\section*{Quadrupole moment of a model nitrogen gas from field-gradient-induced birefringence}

\subsection*{Problem}

N$_2$ is modelled as an ideal gas of rigid, linear, centrosymmetric molecules that rotate classically and respond to light as if held at fixed orientation. The gas fills a cell of length $L=1$~m. Its pressure stays at $p=200$~kPa while the temperature $T$ is varied. The cell carries the static field
\begin{equation}
\mathbf E=(Fx,\,-Fy,\,0),\qquad F_{xx}=\frac{\partial E_x}{\partial x}=F=-F_{yy},
\end{equation}
with $F=1.0 \times 10^{9}\ \mathrm{V\,m^{-2}}$. Light of vacuum wavelength $\lambda=633$~nm travels along the $z$ axis without absorption. The refractive indices $n_x$ and $n_y$ for polarisation along $x$ and $y$ define the retardation
\begin{equation}\label{eq:psi}
\psi=\frac{2\pi L}{\lambda}\,(n_x-n_y).
\end{equation}
The following made-up readings have independent errors, each with standard uncertainty $\sigma_\psi=0.1$~nrad.
\begin{center}
\begin{tabular}{lcccc}
$T$ (K) & 290 & 330 & 370 & 410\\
$\psi$ (nrad) & $-40.1$ & $-31.3$ & $-25.1$ & $-20.6$
\end{tabular}
\end{center}
The optical polarisabilities along and across the molecular axis differ by the assumed amount $\Delta\alpha=\alpha_\parallel-\alpha_\perp=8.0 \times 10^{-41}\ \mathrm{C\,m^2\,V^{-1}}$. All data other than $\psi$ count as free of error, and the numerical results are those of this model.

(a) Derive $n_x-n_y$ to first order in $F$ and in the number density $N$. (b) Find the quadrupole moment $\Theta$ and the coefficient $b$ of the temperature-independent term, with their uncertainties. (c) Find the error made if $\Theta$ is taken from one temperature with $b$ set to zero.

\subsection*{Solution}

\paragraph{Which quadrupole moment is meant.}
Units are SI, and $k$ is the Boltzmann constant. For charges $q_i$ at positions $\mathbf r_i$ measured from the molecular centre,
\begin{equation}\label{eq:theta}
\Theta_{\mu\nu}=\frac12\sum_i q_i\left(3r_{i\mu}r_{i\nu}-r_i^2\delta_{\mu\nu}\right)
=\frac{\Theta}{2}\left(3u_\mu u_\nu-\delta_{\mu\nu}\right).
\end{equation}
The second form holds because the tensor is traceless and symmetric about the molecular axis, whose unit vector is $\mathbf u$. The scalar $\Theta$ is the component along that axis.

\paragraph{Why the position of the molecule drops out.}
The field derives from the potential $V=-F(x^2-y^2)/2$. A molecule centred at $(x_0,y_0,z_0)$ has the energy
\begin{equation}
U=-\frac F2\sum_i q_i\left[(x_0+x_i)^2-(y_0+y_i)^2\right].
\end{equation}
The terms containing $x_0$ or $y_0$ multiply the total charge or the dipole moment, and both vanish. By Eq.~\eqref{eq:theta} the remainder is
\begin{equation}\label{eq:U}
U=-\frac F3\left(\Theta_{xx}-\Theta_{yy}\right)=-\frac12\,\Theta F g,\qquad
g=u_x^2-u_y^2=\sin^2\theta\cos2\phi,
\end{equation}
where $\theta$ and $\phi$ are the polar angles of $\mathbf u$ about the beam. The energy of the moments induced by the static field is quadratic in $F$ and does not enter at first order.

\paragraph{The light probes the same angular function.}
An undistorted molecule has the polarisability $\alpha_{\mu\nu}=\alpha_\perp\delta_{\mu\nu}+\Delta\alpha\,u_\mu u_\nu$. Hence
\begin{equation}\label{eq:alpha}
\alpha_{xx}-\alpha_{yy}=\Delta\alpha\,g,
\end{equation}
and the orientational problem reduces to the thermal mean of $g$.

\paragraph{Where the 15 comes from.}
Integrating the classical Boltzmann factor over the angular momenta leaves the weight $e^{sg}\sin\theta\,d\theta\,d\phi$, with $s=\Theta F/(2kT)$. Let $\langle\cdots\rangle_0$ denote the uniform average over directions. A quarter turn about $z$ reverses $g$, so its odd powers average to zero. The first two even moments factorise into polar and azimuthal averages:
\begin{equation}
\langle g^2\rangle_0=\frac{8}{15}\cdot\frac12=\frac{4}{15},\qquad
\langle g^4\rangle_0=\frac{128}{315}\cdot\frac38=\frac{16}{105}.
\end{equation}
Expanding numerator and denominator of the thermal mean gives
\begin{equation}\label{eq:g}
\langle g\rangle=\frac{\langle g\,e^{sg}\rangle_0}{\langle e^{sg}\rangle_0}
=\frac{4s}{15}\left(1-\frac{4s^2}{105}+\cdots\right).
\end{equation}
For $|s|\ll1$, alignment therefore contributes $2\Theta\Delta\alpha F/(15kT)$ to the mean of Eq.~\eqref{eq:alpha}.

\paragraph{What $b$ is, and why it contains no temperature.}
The static field also distorts the molecules. Distortion and alignment each begin at first order in $F$, so their cross term is of second order, and the distortion is to be averaged with uniform weight. Let $\alpha^{(1)}_{\mu\nu}$ be the whole first-order change in the optical polarisation, per molecule and per unit optical field, of this unaligned gas. A quarter turn about $z$ exchanges $x$ with $y$ and reverses $F$, so $\alpha^{(1)}_{yy}=-\alpha^{(1)}_{xx}$. One coefficient thus describes the effect, and we define it by
\begin{equation}
\alpha^{(1)}_{xx}-\alpha^{(1)}_{yy}=bF.
\end{equation}
Neither the uniform weight nor the response of a rigid molecule at fixed orientation contains $T$. Hence $b$ is independent of temperature.

\paragraph{From polarisability to index.}
The planes $x=0$ and $y=0$ are mirror planes of the field, so $x$ and $y$ are principal optical axes. To first order in $N$, each molecule feels the macroscopic optical field, and $n_x^2=1+N\bar\alpha_{xx}/\varepsilon_0$, where $\bar\alpha_{xx}$ is the mean polarisability including distortion. To the same order $n_x=1+N\bar\alpha_{xx}/(2\varepsilon_0)$, and likewise for $y$. Adding the two contributions answers (a):
\begin{equation}\label{eq:buck}
n_x-n_y=\frac{NF}{2\varepsilon_0}\left[b+\frac{2\Theta\Delta\alpha}{15kT}\right]
=\frac{NF}{15\varepsilon_0}\left[\frac{15}{2}\,b+\frac{\Theta\Delta\alpha}{kT}\right].
\end{equation}
This is Buckingham's formula. The factor $15/2$ appears when $2/15$ is taken out of the bracket.

\paragraph{Divide by the density before taking a slope.}
At fixed pressure $N=p/(kT)$ varies with temperature, so $\psi$ contains terms in $1/T$ and $1/T^2$. The quantity linear in $\tau=1/T$ is
\begin{equation}\label{eq:Y}
Y=\frac{15\varepsilon_0(n_x-n_y)}{NF}=A+S\tau,\qquad
A=\frac{15}{2}\,b,\qquad S=\frac{\Theta\Delta\alpha}{k}.
\end{equation}
Its unit is $(\mathrm{C\,V^{-1}\,m^{-1}})/(\mathrm{m^{-3}\cdot V\,m^{-2}})=\mathrm{C\,m^4\,V^{-2}}$. Equations~\eqref{eq:psi} and \eqref{eq:Y} convert the readings as follows.
\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $N$ ($\mathrm{m^{-3}}$) & $n_x-n_y$ & $Y$ ($\mathrm{C\,m^4\,V^{-2}}$)\\ \hline
290 & $5.00 \times 10^{25}$ & $-4.04 \times 10^{-15}$ & $-1.074 \times 10^{-59}$\\
330 & $4.39 \times 10^{25}$ & $-3.15 \times 10^{-15}$ & $-9.541 \times 10^{-60}$\\
370 & $3.92 \times 10^{25}$ & $-2.53 \times 10^{-15}$ & $-8.578 \times 10^{-60}$\\
410 & $3.53 \times 10^{25}$ & $-2.08 \times 10^{-15}$ & $-7.801 \times 10^{-60}$
\end{tabular}
\end{center}

\paragraph{Equal errors in $\psi$ give unequal weights in $Y$.}
Point $j$ has the uncertainty $\sigma_j=\sigma_\psi Y_j/\psi_j$, which is proportional to $T_j$. Put $w_j=\sigma_j^{-2}$ and $W=\sum_j w_j$, and let $\bar\tau$ and $\bar Y$ be the weighted means. Minimising $\chi^2=\sum_j w_j(Y_j-A-S\tau_j)^2$ gives
\begin{equation}
S=\frac1D\sum_j w_j(\tau_j-\bar\tau)Y_j,\qquad A=\bar Y-S\bar\tau,\qquad
D=\sum_j w_j(\tau_j-\bar\tau)^2.
\end{equation}
Since $\sum_j w_j(\tau_j-\bar\tau)=0$, the estimates $S$ and $\bar Y$ are uncorrelated, and error propagation yields $\sigma_S^2=1/D$ and $\sigma_A^2=1/W+\bar\tau^2/D$. The data give
\begin{equation}
S=-2.91 \times 10^{-57}\ \mathrm{C\,m^4\,V^{-2}\,K},\qquad
A=-7.1 \times 10^{-61}\ \mathrm{C\,m^4\,V^{-2}}.
\end{equation}
The minimum is $\chi^2=0.20$. As this is below 1, every point lies within its standard uncertainty of the line.

\paragraph{From slope and intercept to the molecule.}
With $1\ \mathrm{J}=1\ \mathrm{C\,V}$, the answers to (b) are
\begin{equation}
\begin{aligned}
\Theta=\frac{kS}{\Delta\alpha}
&=\frac{(1.381 \times 10^{-23}\ \mathrm{J\,K^{-1}})(-2.91 \times 10^{-57}\ \mathrm{C\,m^4\,V^{-2}\,K})}{8.0 \times 10^{-41}\ \mathrm{C\,m^2\,V^{-1}}}\\
&=-5.02 \times 10^{-40}\ \mathrm{C\,m^2},\\
b=\frac{2A}{15}&=-9.5 \times 10^{-62}\ \mathrm{C\,m^4\,V^{-2}}.
\end{aligned}
\end{equation}
The relative standard uncertainties are $\sigma_S/|S|=1.4$\,\% for $\Theta$ and $\sigma_A/|A|=18$\,\% for $b$. The larger part of $\sigma_A^2$ is the term $\bar\tau^2/D$, which comes from extrapolating to $1/T=0$. At the lowest temperature, where $|s|$ is largest, $s=-6.3 \times 10^{-11}$. The cubic term of Eq.~\eqref{eq:g} then has the relative size $1.5 \times 10^{-22}$, which justifies dropping it.

\paragraph{The sign of $\Theta$ needs the sign of $\Delta\alpha$.}
The slope fixes the product $\Theta\Delta\alpha$, and reversing both factors leaves Eq.~\eqref{eq:buck} unchanged. Here $S<0$ and the assumed $\Delta\alpha$ is positive, so $\Theta<0$. As a check, charges $-q$ at $\pm d\,\mathbf u$ and $2q$ at the centre, with $q>0$, have $\Theta=-2qd^2$. For $F>0$ their negative ends are drawn towards the $y$ axis, where $V$ is highest at a given distance from the centre, in agreement with Eq.~\eqref{eq:U}. The more polarisable direction of the molecule then favours $y$, and alignment makes a negative contribution to $n_x-n_y$.

\paragraph{What a single temperature would give.}
Setting $b=0$ assigns all of $Y$ to alignment. On the fitted line the apparent moment is
\begin{equation}
\Theta_{\mathrm{app}}=\frac{kTY}{\Delta\alpha}=\Theta+\frac{15\,bkT}{2\Delta\alpha}
=\Theta\left(1+\frac{AT}{S}\right).
\end{equation}
Because $A$ and $S$ have the same sign in this model, $|\Theta|$ is overestimated. At 290~K the result is $\Theta_{\mathrm{app}}=-5.38 \times 10^{-40}\ \mathrm{C\,m^2}$, too large in magnitude by $7.1$\,\%, and at 410~K the excess is $10$\,\%. Both errors exceed the standard uncertainty of the value obtained from the slope.

The reduced birefringence $Y$ is plotted against $\tau=1/T$ for the four readings at $p=200$~kPa, with the fitted line extended to its intercept $A=15b/2$ at $\tau=0$. The readings lie far from $\tau=0$, and this long extrapolation makes $b$ much less certain than $\Theta$. Setting $b=0$ forces the line through the origin, and the line drawn from there through the reading at 290~K is steeper than the fit, so it overestimates $|\Theta|$.

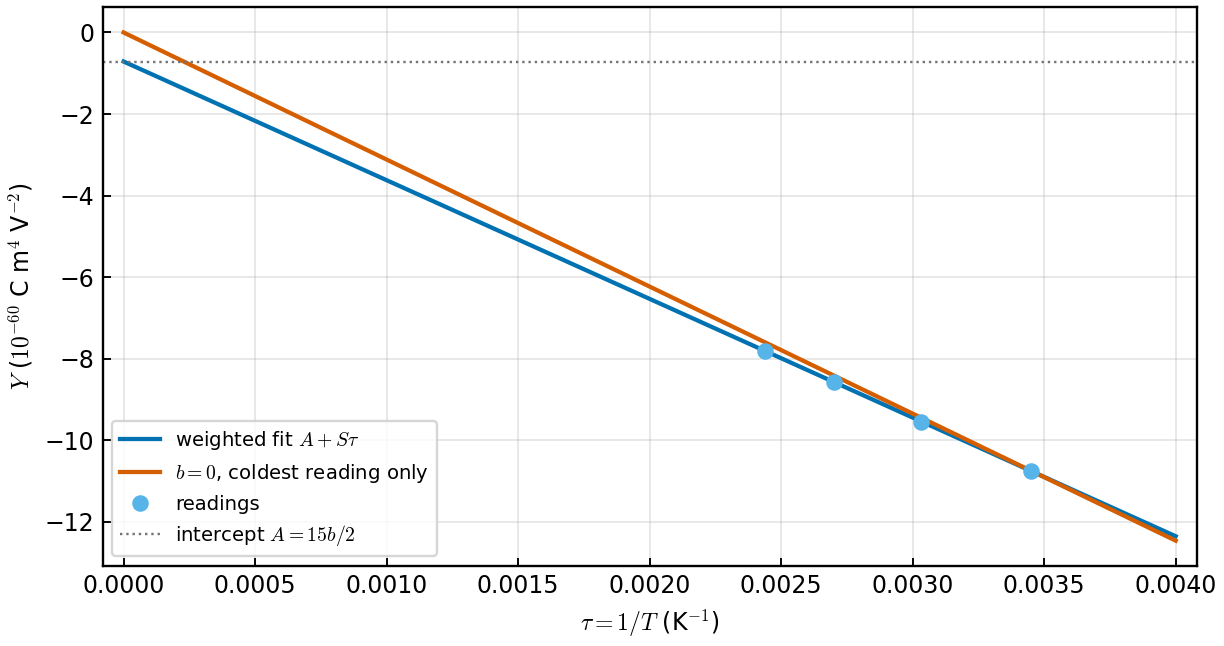

